# Pauli weight of fermion encodings: limits and scaling

## Statement

An encoding represents the $2n$ Majorana operators of $n$ fermion modes by Pauli strings on $n$ qubits. The weight $w$ of a string is its number of non-identity factors, and $\mu$ is the mean of $w$ over the $2n$ strings.

| Encoding | $\mu(n)$ | Condition |
|---|---|---|
| Jordan-Wigner (JW) | $(n+1)/2$ | $n\ge1$ |
| Parity | $n/2+1-1/(2n)$ | $n\ge1$ |
| Bravyi-Kitaev (BK) | $\log_2 n+1/2+1/(2n)$ | $n=2^m$ |
| Balanced ternary tree | $h-(3^h-2n-1)/(4n)$ | $h=\lceil\log_3(2n+1)\rceil$ |

Every such encoding obeys $\mu\ge\log_3(2n)$. The balanced tree has maximum weight $h$ and the smallest possible $\mu$ for every $n$.

**Dimensions.** With $c_j=a_j+a_j^\dagger$ and $d_j=i(a_j^\dagger-a_j)$, each Majorana operator squares to 1 and is dimensionless. Hamiltonian coefficients carry the energy unit; rescaling them leaves the strings unchanged. For a fixed encoding rule, $\mu$ therefore depends on the single parameter $n$.

## Numbers for a donor cluster

An assumed model of a doped semiconductor has six donor sites, one orbital per site and two spin states per orbital, so $n=$ 12.

| Encoding | Mean weight | Maximum | Mean / $\log_3(2n)$ |
|---|---|---|---|
| JW | 6.50 | 12 | 2.25 |
| Parity | 6.96 | 12 | 2.41 |
| BK | 3.58 | 4 | 1.24 |
| Ternary tree | 2.96 | 3 | 1.02 |

The lower bound is $\log_3(2n)=$ 2.89.

## Proof of the weights

Let qubits store $q=Bx \bmod 2$, where $x$ lists the occupations and $B$ is lower triangular with unit diagonal. Then $c_j$ needs $X$ on every qubit whose stored parity contains mode $j$, and $Z$ on the qubits that give the parity of modes before $j$. Up to a phase, $d_j$ is $c_j$ times $(-1)^{x_j}$.

**JW.** Here $B=1$, and both strings of mode $j$ have weight $j$.

**Parity.** Qubit $j$ stores the parity of modes $1,\dots,j$. The string $d_j$ has weight $n-j+1$; $c_j$ has one more factor, $Z_{j-1}$, if $j>1$. The total is $n(n+1)+n-1$.

**BK.** Qubit $j$ stores the $\ell_j$ modes ending at $j$, where $\ell_j$ is the largest power of two dividing $j$. Take $n=2^m$ and write $j-1$ with $m$ bits.

- Mode $j$ lies in one stored block per zero bit, plus the full block.
- The modes before $j$ split into one stored block per one bit.

Thus $c_j$ has weight $m+1$. If $j-1$ ends in $t$ ones, the same count for $d_j$ gives $m+1-t$. The mean of $t$ is $\sum_{k=1}^m2^{-k}=1-1/n$, which gives the stated $\mu$.

For other $n$, keep the first $n$ qubits of the next power of two. Weights can then only fall, so they are at most $\lceil\log_2n\rceil+1$. For the donor cluster, truncation from $2^4$ qubits removes one factor from every string: the weights are $4$ and $4-t$, with total 86.

## Proof of the bound and of optimality

Choose $X$, $Y$ or $Z$ independently on each qubit with probability $1/3$. A string matches the choice on its whole support with probability $3^{-w}$. Two matching strings commute, so anticommuting strings cannot match together. Hence

$$\sum_{r=1}^{2n}3^{-w_r}\le1 .$$

Convexity gives $3^{-\mu}\le1/(2n)$, which is the bound.

For the tree, place a qubit at each of $n$ nodes and label its three branches $X,Y,Z$. Each of the $2n+1$ leaves defines a string along its path. Two paths first differ at one shared qubit and share none below it, so their strings anticommute. Fill the levels in order: $a=(3^h-2n-1)/2$ leaves have depth $h-1$, the rest depth $h$. Dropping one deepest leaf leaves total weight $2nh-a$.

No encoding does better. For integer $w$, $3^{h-w}\ge1+2(h-w)$. Summing and using the inequality above gives total weight $W\ge2nh-a-1/2$; since $W$ is an integer, $W\ge2nh-a$.

## Regimes and corrections

**Small $n$.** At $n=1$ all four means are 1. At $n=2$, JW and the tree give $3/2$, parity and BK $7/4$.

**Large $n$.** JW and parity approach $n/2$ with additive corrections $1/2$ and $1-1/(2n)$. For $n=2^m$,

$$\frac{\mu_{BK}}{\log_3(2n)}=\log_2 3\left[1-\frac{1-1/n}{2(\log_2 n+1)}\right].$$

The limit is 1.58, approached logarithmically.

For the tree, set $s=2n/3^h$, with $1/3<s<1$. Then

$$\mu_T-\log_3(2n)=\frac12-\frac1{2s}-\log_3 s+\frac1{4n}.$$

The $s$-dependent part peaks at $s=(\ln3)/2$ with value 0.135. For full trees, $2n+1=3^h$, the excess is $\log_3[1+1/(2n)]\simeq1/(2n\ln3)$.

## Crossovers

**JW and BK.** Extending the power-of-two formula to real $n$, the means cross at $n=1$ and where

$$\frac n2=\log_2n+\frac1{2n},\qquad n>1,$$

which gives $n=$ 4.65. Along powers of two, JW is lower at 2 and 4, and BK from 8 onward: the difference $\mu_{JW}-\mu_{BK}$ is positive at 8 and its derivative exceeds $1/2-1/(n\ln2)>0$ beyond.

**JW and the tree.** They tie at $n=1,2$. JW is a tree in which each node hangs from the previous one. For $n\ge3$, exchange the subtree starting at the third node with a leaf of the root. This raises $2n-4$ retained leaves by one level and lowers one, saving $2n-5>0$. The optimal tree is therefore lower for every $n\ge3$.

**JW and parity.** Their difference, $\mu_P-\mu_{JW}=(1-1/n)/2$, vanishes at $n=1$ and is positive for $n>1$.

The number of modes $n$ is varied on a logarithmic axis, and the mean weights of the four encodings are plotted with the lower bound $\log_3(2n)$; the BK curve extends the power-of-two formula to real $n$, and the tree curve joins its values at integer $n$. JW and parity grow far faster than the other two at large $n$, and JW rises above BK at $n=$ 4.65. The tree is the lowest of the four for $n\ge3$ and stays close to the bound at large $n$.

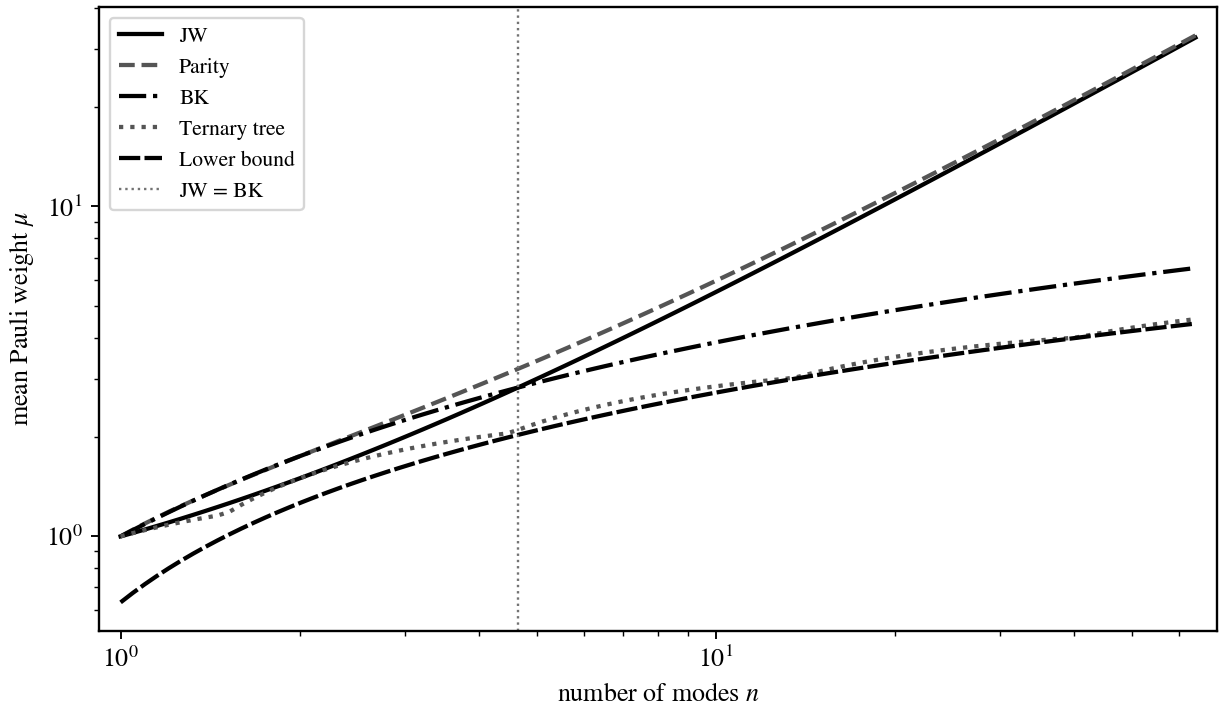

